## Premises and conventions

I want the position of the dark line that a phase edge prints, when the phase step misses $\pi$ by a small error and the image is taken slightly out of focus. I work from these premises.

1. The mask is thin and varies along one direction. In wafer-scale coordinates, with $x$ oriented so that the right half of the mask images to $x>0$, its transmission is
$$t(x)=\begin{cases}1, & x>0,\\ e^{i(\pi+\delta)}=-e^{i\delta}, & x<0.\end{cases}$$
The phase error $\delta$ is in radians.
2. Illumination is a single monochromatic plane wave on axis, so imaging is coherent and linear in the scalar field. The time factor is $e^{-i\omega t}$, and light travels towards $+z$.
3. The pupil is free of aberration. It passes spatial frequencies $|f|\le f_c=\mathrm{NA}/\lambda$ with unit amplitude and blocks the rest. The image space has refractive index 1.
4. The observation plane lies at $z$, with best focus at $z=0$ and $z>0$ downstream.
5. Defocus is paraxial. A component of frequency $f$ acquires the phase $2\pi z\sqrt{1/\lambda^2-f^2}$, which I expand to second order in $f$:
$$2\pi z\sqrt{\frac1{\lambda^2}-f^2}\;\to\;\frac{2\pi z}{\lambda}-\pi\lambda z f^2 .$$

The first term is common to all components and drops out of the intensity. The transfer function inside the pupil is therefore
$$H(f)=e^{-i\pi\lambda z f^2},\qquad |f|\le f_c .$$

By "the minimum" I mean the local intensity minimum that sits at $x=0$ when $\delta=0$, followed continuously as $\delta$ and $z$ change.

## Splitting the mask into a constant and a sign function

Any function with two constant halves is the mean of its two values plus half their difference times $\operatorname{sgn}x$. Here
$$t(x)=\frac{1-e^{i\delta}}{2}+\frac{1+e^{i\delta}}{2}\operatorname{sgn}x .$$
Taking out $e^{i\delta/2}$ and using $1-e^{i\delta}=-2i\,e^{i\delta/2}\sin(\delta/2)$ and $1+e^{i\delta}=2e^{i\delta/2}\cos(\delta/2)$ gives
$$t(x)=e^{i\delta/2}\left[a\operatorname{sgn}x-ib\right],\qquad a=\cos\frac\delta2,\quad b=\sin\frac\delta2 .$$

So the phase error adds a uniform background in quadrature with the antisymmetric edge. The prefactor $e^{i\delta/2}$ has unit modulus and I drop it.

## Imaging the two parts

The constant has frequency $f=0$. Since $H(0)=1$, it passes unchanged at every defocus.

For the sign function I use the Dirichlet integral $\int_0^\infty \sin(v)/v\,dv=\pi/2$, which gives
$$\operatorname{sgn}x=\frac2\pi\int_0^\infty\frac{\sin(2\pi f x)}{f}\,df .$$
Each sine consists of the frequencies $+f$ and $-f$. Because $H$ is even, both receive the same factor, so the sine is returned multiplied by $H(f)$ if $f\le f_c$ and is removed otherwise. The image of $\operatorname{sgn}x$ is
$$S=\frac2\pi\int_0^{f_c}\frac{\sin(2\pi f x)}{f}\,e^{-i\pi\lambda z f^2}\,df .$$

I introduce the dimensionless variables
$$u=\frac f{f_c},\qquad \xi=2\pi f_c x=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},\qquad \varphi=\pi\lambda z f_c^2=\frac{\pi\,\mathrm{NA}^2z}{\lambda}.$$
Here $\varphi$ is the magnitude of the defocus phase at the pupil edge, with the sign of $z$. Then
$$S(\xi;\varphi)=\frac2\pi\int_0^1\frac{\sin(\xi u)}{u}\,e^{-i\varphi u^2}\,du .$$
The integrand is smooth in $\xi$ and $\varphi$ and the interval is finite, so $S$ is smooth in both. It is odd in $\xi$, hence $S(0;\varphi)=0$.

## Intensity and its symmetries

The image field is $E=aS-ib$, up to a phase factor. Its real part is $a\operatorname{Re}S$ and its imaginary part is $a\operatorname{Im}S-b$. Therefore
$$I=|E|^2=a^2|S|^2-2ab\operatorname{Im}S+b^2 .$$
For $|\delta|<\pi$ I have $a>0$, and I may divide by $a^2$ without moving the minimum. With $\tau=b/a=\tan(\delta/2)$,
$$J(\xi;\tau,\varphi)=\frac{I}{a^2}=|S|^2-2\tau\operatorname{Im}S+\tau^2 .$$

Two symmetries follow.

- Reversing $\tau$ changes the sign of the middle term. Reversing $\xi$ does the same, because $S$ is odd in $\xi$. Hence $J(\xi;-\tau,\varphi)=J(-\xi;\tau,\varphi)$.
- Reversing $\varphi$ turns $S$ into its complex conjugate. This leaves $|S|^2$ alone and changes the sign of $\operatorname{Im}S$. Hence $J(\xi;\tau,-\varphi)=J(-\xi;\tau,\varphi)$.

The image is mirrored about $x=0$ when either the phase error or the defocus changes sign. The displacement of the minimum must then be odd in $\delta$ and odd in $z$, so its lowest possible term is proportional to the product $\delta z$. What remains is the coefficient.

## Locating the minimum for a small phase error

A prime denotes $\partial/\partial\xi$. A stationary point satisfies
$$G(\xi,\tau)=\frac12J'=\operatorname{Re}(S^*S')-\tau\operatorname{Im}S'=0 .$$
At $\tau=0$ this holds at $\xi=0$, because $S(0)=0$. I need the slope of $S$ there. Differentiating under the integral gives
$$S'(0)=\frac2\pi\int_0^1e^{-i\varphi u^2}du=\frac2\pi(C-iD),$$
$$C=\int_0^1\cos(\varphi u^2)\,du,\qquad D=\int_0^1\sin(\varphi u^2)\,du .$$

The derivative of $G$ with respect to $\xi$ at $\xi=0$, $\tau=0$ is
$$G_\xi=|S'(0)|^2+\operatorname{Re}\left[S^*(0)S''(0)\right]=|S'(0)|^2=\frac4{\pi^2}(C^2+D^2).$$
For $|\varphi|\le1$ the integrand of $C$ is at least $\cos 1>0$, so $C>0$ and $G_\xi>0$. The implicit function theorem then gives one smooth branch $\xi_*(\tau,\varphi)$ of stationary points near $\xi=0$ for small $\tau$. Since $J''=2G_\xi$ stays positive near that point, the branch is a minimum.

Its slope in $\tau$ follows from $G_\tau=-\operatorname{Im}S'(0)=2D/\pi$:
$$\left.\frac{\partial\xi_*}{\partial\tau}\right|_{\tau=0}=-\frac{G_\tau}{G_\xi}=-\frac{2D/\pi}{4(C^2+D^2)/\pi^2}=-\frac\pi2\,\frac{D}{C^2+D^2}.$$
To first order in the phase error, where $\tau\to\delta/2$,
$$\xi_*=-\frac{\pi\delta}{4}\,\frac{D}{C^2+D^2}.\tag{1}$$
This form keeps the full dependence on $\varphi$ for $|\varphi|\le1$.

## Adding the small-defocus limit

For small $\varphi$ I expand the two integrals:
$$C=1+O(\varphi^2),\qquad D=\varphi\int_0^1u^2\,du+O(\varphi^3)=\frac\varphi3+O(\varphi^3).$$
Hence $D/(C^2+D^2)=\varphi/3+O(\varphi^3)$, and (1) becomes
$$\xi_*=-\frac{\pi\,\delta\,\varphi}{12}.$$

Now I return to lengths:
$$x_*=\frac{\lambda}{2\pi\,\mathrm{NA}}\,\xi_*=-\frac{\lambda}{2\pi\,\mathrm{NA}}\cdot\frac{\pi\delta}{12}\cdot\frac{\pi\,\mathrm{NA}^2z}{\lambda}.$$
The wavelength cancels, and one power of NA remains:
$$\boxed{\,x_*=-\frac{\pi}{24}\,\mathrm{NA}\,\delta\,z\,},\qquad |x_*|=\frac{\pi\,\mathrm{NA}\,|\delta z|}{24}.\tag{2}$$

The order of the remainder follows from the symmetries. The branch $\xi_*$ is smooth near $\tau=\varphi=0$ and odd in each argument separately. It therefore equals $\tau\varphi$ times a smooth function that is even in each argument. The relative corrections to (2) are of order $\delta^2$ and $\varphi^2$.

## A second route through the intensity transport

I check the coefficient and the sign by a route that starts at best focus and takes the defocus derivative of the intensity directly.

With $k=2\pi/\lambda$, the factor $e^{-i\pi\lambda zf^2}$ means that the field obeys
$$\frac{\partial E}{\partial z}=\frac{i}{2k}\frac{\partial^2E}{\partial x^2},$$
because $\partial^2/\partial x^2$ acts as $-4\pi^2f^2$ and $-4\pi^2f^2\,i/(2k)=-i\pi\lambda f^2$. Then
$$\frac{\partial I}{\partial z}=2\operatorname{Re}\left(E^*\frac{\partial E}{\partial z}\right)=-\frac1k\operatorname{Im}\left(E^*\frac{\partial^2E}{\partial x^2}\right).$$

At $z=0$ the edge image is real. I call it $S_0(x)$, so $E=aS_0-ib$ and
$$\left.\frac{\partial I}{\partial z}\right|_{z=0}=-\frac{ab}{k}\frac{d^2S_0}{dx^2}.$$
The second derivative near the edge is
$$\frac{d^2S_0}{dx^2}=-8\pi\int_0^{f_c}f\sin(2\pi fx)\,df=-\frac{16\pi^2f_c^3}{3}\,x+O(x^3).$$
Inserting this and differentiating once more in $x$ gives the mixed derivative at $x=z=0$:
$$\frac{\partial^2I}{\partial x\,\partial z}=\frac{ab\,\lambda}{2\pi}\cdot\frac{16\pi^2f_c^3}{3}=\frac{8\pi\lambda ab f_c^3}{3}.$$

In focus, $I=a^2S_0^2+b^2$ with $S_0=4f_cx+O(x^3)$. The minimum is at $x=0$ for every $|\delta|<\pi$, and the curvature there is $\partial^2I/\partial x^2=32a^2f_c^2$. Following the condition $\partial I/\partial x=0$ away from focus,
$$\left.\frac{dx_*}{dz}\right|_{z=0}=-\frac{8\pi\lambda abf_c^3/3}{32a^2f_c^2}=-\frac{\pi\lambda f_c}{12}\,\frac ba=-\frac{\pi\,\mathrm{NA}}{12}\tan\frac\delta2 .$$
For small $\delta$ the tangent becomes $\delta/2$, and the slope is $-\pi\,\mathrm{NA}\,\delta/24$, in agreement with (2).

This route also shows that in focus the phase error raises the minimum intensity from zero to $b^2=\sin^2(\delta/2)$ without displacing it. The displacement needs both the error and the defocus.

## Direction of the shift

For $\delta z>0$ the minimum moves to $x<0$, towards the half with phase $\pi+\delta$. For $\delta z<0$ it moves towards the half with phase zero.

A mirrored edge, with the shifted half on the right, has the mirrored image. Its minimum moves by the same distance in the opposite direction along $x$. If I treat the two edges of a wide shifted region as isolated, both minima move inwards for $\delta z>0$, and their separation shrinks by $\pi\,\mathrm{NA}\,\delta z/12$.

## Numerical illustration

I take an i-line projection system with NA 0.50, a phase error of 4° and a defocus of 400 nm downstream. For the wavelength of this model system I use an assumed 365 nm. Equation (2) does not need it, but the comparison with the full image does.

The phase error is $\delta=$ 0.0698 rad. Equation (2) gives
$$x_*=-\frac{\pi}{24}\,\mathrm{NA}\,\delta\,z ,$$
that is, $x_*=$ −1.83 nm. The dark line moves by 1.83 nm towards the half with the larger phase. At the opposite defocus it moves by the same amount the other way, so the line travels 3.66 nm between the two planes.

The minimum sits at $x=0$ in focus, to the left of it downstream and equally far to the right upstream, and the two defocused profiles are mirror images. The curves show the intensity $I$ near the edge, computed with the complete integral for $S$ at $z=0$ and at 400 nm on either side of focus. The NA of 0.50, the phase error of 4° and the wavelength of 365 nm are held fixed.

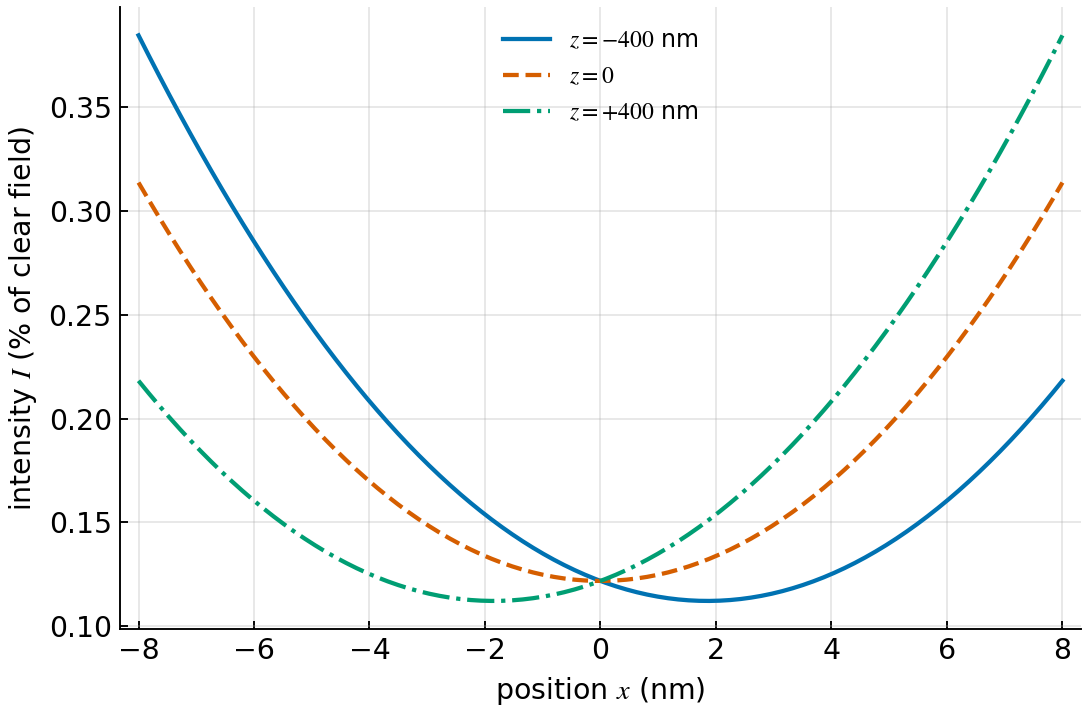

The defocus phase at the pupil edge is $\varphi=$ 0.861 rad, which lies inside the range $|\varphi|\le1$ used for (1). Keeping the integrals $C$ and $D$, equation (1) gives −1.85 nm. Solving $G=0$ numerically, with the finite phase error and the complete integral for $S$, gives −1.85 nm. The magnitude from (2) differs from this last value by 1.3 percent.